# Buoyant flow in a liquid-metal slot under a vertical magnetic field

**Question.** I want to model how a magnetic field damps melt convection in crystal growth, using a shallow, wide slot of liquid gallium. One end is warmer than the other, so there is a horizontal temperature gradient $G$. The plates above and below are rigid and electrically insulating, and a vertical field $B$ of 1 T is applied. What is the velocity profile far from the ends and sides, and how does it meet the plates? I would like to see every step, and then numbers.

**Answer.** For a large Hartmann number the core velocity is linear in height,

$$
u_{\rm core}(z)=-\frac{\rho_0 g\beta G}{\sigma B^2}\,z ,
$$

and layers of thickness $\delta=\sqrt{\mu/\sigma}/B$ bring it to rest at the plates. The derivation solves the full profile first and then takes the limit.

## Premises and conventions

The $z$ axis points up, with $z=0$ at midplane and the plates at $z=\pm h$. The $x$ axis points toward the warm end, so $G>0$. The applied field is $B\hat{\mathbf z}$. I assume:

1. The flow is steady and, far from ends and sides, has the form $\mathbf u=u(z)\,\hat{\mathbf x}$. Electric field and current density do not depend on $x$ or $y$ there.
2. The temperature is $T=T_0+Gx+\theta(z)$.
3. The Boussinesq approximation holds: density is $\rho_0$, except in the weight, where it is $\rho_0[1-\beta(T-T_0)]$. The viscosity $\mu$, conductivity $\sigma$ and expansion coefficient $\beta$ are constants.
4. The plates do not slip: $u(\pm h)=0$.
5. The ends are closed, so there is no net flux: $\int_{-h}^{h}u\,dz=0$.
6. Plates, ends and sides are electrically insulating. The net current through a vertical section is therefore zero in both horizontal directions.

The form of $\mathbf u$ satisfies $\nabla\cdot\mathbf u=0$. It also makes the inertial term vanish, since $(\mathbf u\cdot\nabla)\mathbf u=u\,\partial_x\mathbf u=0$.

## Step 1: the current

Charge conservation gives $\partial_z j_z=0$. As $j_z=0$ at the insulating plates, $j_z=0$ throughout the layer.

A current along $y$ that varies with $z$ can induce a field $b(z)\,\hat{\mathbf x}$. Ohm's law then reads

$$
\mathbf j=\sigma\left[\mathbf E+u\hat{\mathbf x}\times(B\hat{\mathbf z}+b\hat{\mathbf x})\right]
=\sigma\left[\mathbf E-uB\,\hat{\mathbf y}\right],
$$

because $\hat{\mathbf x}\times\hat{\mathbf z}=-\hat{\mathbf y}$ and $\hat{\mathbf x}\times\hat{\mathbf x}=0$. Its vertical component gives $E_z=0$.

In a steady state $\nabla\times\mathbf E=0$, so $E_x$ and $E_y$ do not vary with $z$. Zero net current along $x$ gives $E_x=0$. Zero net current along $y$ gives

$$
0=\int_{-h}^{h}j_y\,dz=\sigma\left(2hE_y-B\int_{-h}^{h}u\,dz\right)=2h\sigma E_y ,
$$

where the last equality uses zero net flux. Hence $E_y=0$ and

$$
j_y=-\sigma B\,u .
$$

The current runs in opposite directions in the two halves of the layer and closes near the distant sides.

## Step 2: the forces

The magnetic force per volume is

$$
\mathbf j\times(B\hat{\mathbf z}+b\hat{\mathbf x})=j_yB\,\hat{\mathbf x}-j_yb\,\hat{\mathbf z}
=-\sigma B^2u\,\hat{\mathbf x}-j_yb\,\hat{\mathbf z}.
$$

The momentum balances along $x$ and $z$ are therefore

$$
0=-\frac{\partial p}{\partial x}+\mu\frac{d^2u}{dz^2}-\sigma B^2u ,
$$

$$
0=-\frac{\partial p}{\partial z}-\rho_0g\left[1-\beta(Gx+\theta)\right]-j_yb .
$$

Differentiate the second with respect to $x$. Both $\theta$ and $j_yb$ depend on $z$ alone and drop out:

$$
\frac{\partial^2p}{\partial x\,\partial z}=\rho_0g\beta G .
$$

The first balance shows that $\partial p/\partial x$ depends on $z$ alone. Integration over $z$ thus gives $\partial p/\partial x=\rho_0g\beta Gz+P$ with a constant $P$, and

$$
\mu\frac{d^2u}{dz^2}-\sigma B^2u=\rho_0g\beta G\,z+P .
$$

## Step 3: the full profile

Define

$$
\delta=\frac1B\sqrt{\frac{\mu}{\sigma}},\qquad
\mathrm{Ha}=\frac h\delta=Bh\sqrt{\frac{\sigma}{\mu}},\qquad
U=\frac{\rho_0g\beta G\,h}{\sigma B^2}.
$$

The general solution is a particular solution plus the two homogeneous ones:

$$
u=-\frac{Uz}{h}-\frac{P}{\sigma B^2}+A\sinh\frac z\delta+D\cosh\frac z\delta .
$$

Subtracting and adding the conditions $u(h)=0$ and $u(-h)=0$ gives

$$
A=\frac{U}{\sinh\mathrm{Ha}},\qquad D=\frac{P}{\sigma B^2\cosh\mathrm{Ha}} .
$$

The odd terms carry no net flux. The even terms give

$$
\int_{-h}^{h}u\,dz=-\frac{2hP}{\sigma B^2}\left(1-\frac{\tanh\mathrm{Ha}}{\mathrm{Ha}}\right).
$$

The bracket is positive, since $\tanh s<s$ for $s>0$. Zero net flux therefore requires $P=0$, and

$$
\boxed{\,u(z)=U\left[\frac{\sinh(z/\delta)}{\sinh(h/\delta)}-\frac zh\right]\,}
$$

This solves the stated model for any $\mathrm{Ha}>0$.

As a check, let $B\to0$. Expanding both hyperbolic sines to third order gives

$$
u\to\frac{U\,\mathrm{Ha}^2}{6}\left(\frac{z^3}{h^3}-\frac zh\right)
=\frac{\rho_0g\beta G}{6\mu}\left(z^3-h^2z\right).
$$

This satisfies $\mu u''=\rho_0g\beta Gz$ and vanishes at both plates, as the balance without a field demands.

## Step 4: the core at large Hartmann number

For $0\le z\le h$,

$$
\frac{\sinh(z/\delta)}{\sinh(h/\delta)}
=e^{-(h-z)/\delta}\,\frac{1-e^{-2z/\delta}}{1-e^{-2h/\delta}}
\le e^{-(h-z)/\delta}.
$$

The profile is odd, so the same bound holds in the lower half with $|z|$ in place of $z$:

$$
\left|u(z)+\frac{Uz}{h}\right|\le U\,e^{-(h-|z|)/\delta}.
$$

At a fixed position $|z|/h<1$ the right side tends to zero relative to $U$ as $\mathrm{Ha}\to\infty$. What remains is

$$
u_{\rm core}=-\frac{Uz}{h}=-\frac{\rho_0g\beta G}{\sigma B^2}z,
\qquad
|u_{\rm core}|=\frac{\rho_0g\beta G|z|}{\sigma B^2}.
$$

The upper half moves toward the cold end and the lower half toward the warm end. Viscosity has dropped out: in the core the magnetic force $-\sigma B^2u$ balances the pressure gradient $\rho_0g\beta Gz$. The core current density is

$$
j_y=-\sigma Bu_{\rm core}=\frac{\rho_0g\beta G\,z}{B},
$$

which does not contain the conductivity.

## Step 5: the layers at the plates

Near the upper plate put $z=h-s\delta$. The full profile becomes

$$
u=U\left[\frac{\sinh(\mathrm{Ha}-s)}{\sinh\mathrm{Ha}}-1+\frac{s}{\mathrm{Ha}}\right]
\;\longrightarrow\;-U\left(1-e^{-s}\right)
$$

for fixed $s$ and $\mathrm{Ha}\to\infty$. The velocity rises from zero at the plate to the core's edge value $-U$, and the difference decays by a factor $e$ over each distance $\delta$. The lower plate has the same layer with the opposite sign of velocity.

How does the full profile approach the linear core as the Hartmann number grows? The plot shows $u/U$ across the layer for three values of $\mathrm{Ha}$, with $U$ taken separately for each, beside the core line $-z/h$. With larger $\mathrm{Ha}$ the profile follows the line closer to the plates, and the return to zero is squeezed into thinner layers.

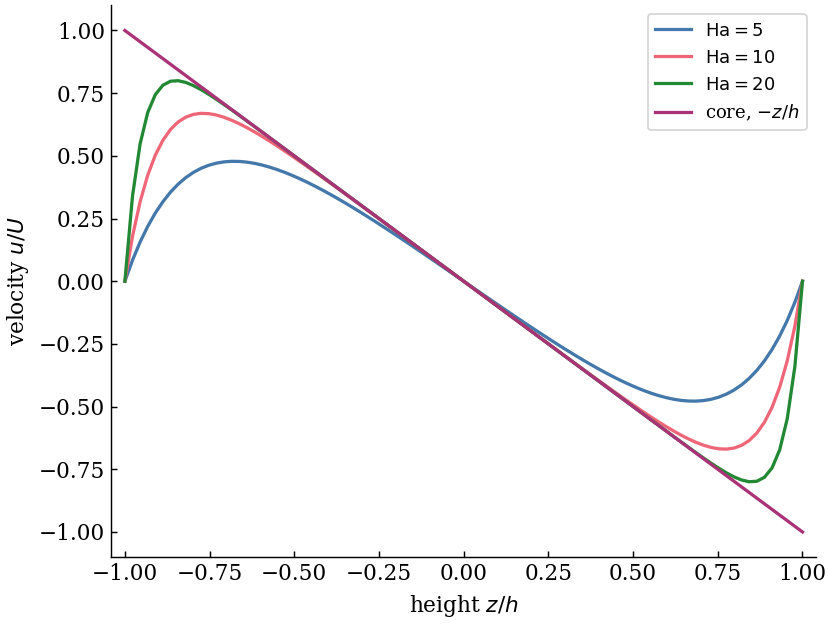

The fastest flow lies where $du/dz=0$, that is, where

$$
\mathrm{Ha}\,\frac{\cosh(z/\delta)}{\sinh\mathrm{Ha}}=1 .
$$

For $\mathrm{Ha}\gg1$ both hyperbolic functions are replaced by half their growing exponentials, so that $\mathrm{Ha}\,e^{-(h-z)/\delta}=1$. Hence

$$
h-z_{\max}\simeq\delta\ln\mathrm{Ha},\qquad
|u|_{\max}\simeq U\left(1-\frac{1+\ln\mathrm{Ha}}{\mathrm{Ha}}\right).
$$

The volume flux per unit width in one half of the layer follows by integrating the full profile:

$$
Q=\int_0^h|u|\,dz=Uh\left[\frac12-\frac{\tanh(\mathrm{Ha}/2)}{\mathrm{Ha}}\right].
$$

It tends to $Uh/2$, the flux of the linear core profile, as $\mathrm{Ha}\to\infty$.

## Numbers for the slot at 1 T

The slot has half-depth $h$ = 10 mm, a horizontal gradient $G$ = 500 K/m and $g$ = 9.81 m/s². For the liquid I use a model melt standing in for gallium. Its four properties are assumed round values, so the results belong to the model:

| Assumed property | Value |
|---|---|
| density $\rho_0$ | 6000 kg/m³ |
| expansion coefficient $\beta$ | 10⁻⁴ K⁻¹ |
| viscosity $\mu$ | 0.002 Pa s |
| conductivity $\sigma$ | 4 × 10⁶ S/m |

**Layer thickness and Hartmann number.** The formula $\delta=\sqrt{\mu/\sigma}/B$ gives 22.4 µm, and $\mathrm{Ha}=h/\delta$ is 447. The premise $\mathrm{Ha}\gg1$ is met.

**Core velocity.** The edge value is $U$ = 7.36 µm/s. Halfway between midplane and the upper plate, the liquid moves toward the cold end at 3.68 µm/s. The current density there is 14.7 A/m².

**Approach to the plate.** The speed peaks 136 µm from each plate, at 7.24 µm/s. The flux in each half of the layer is 0.0366 mm²/s per unit width.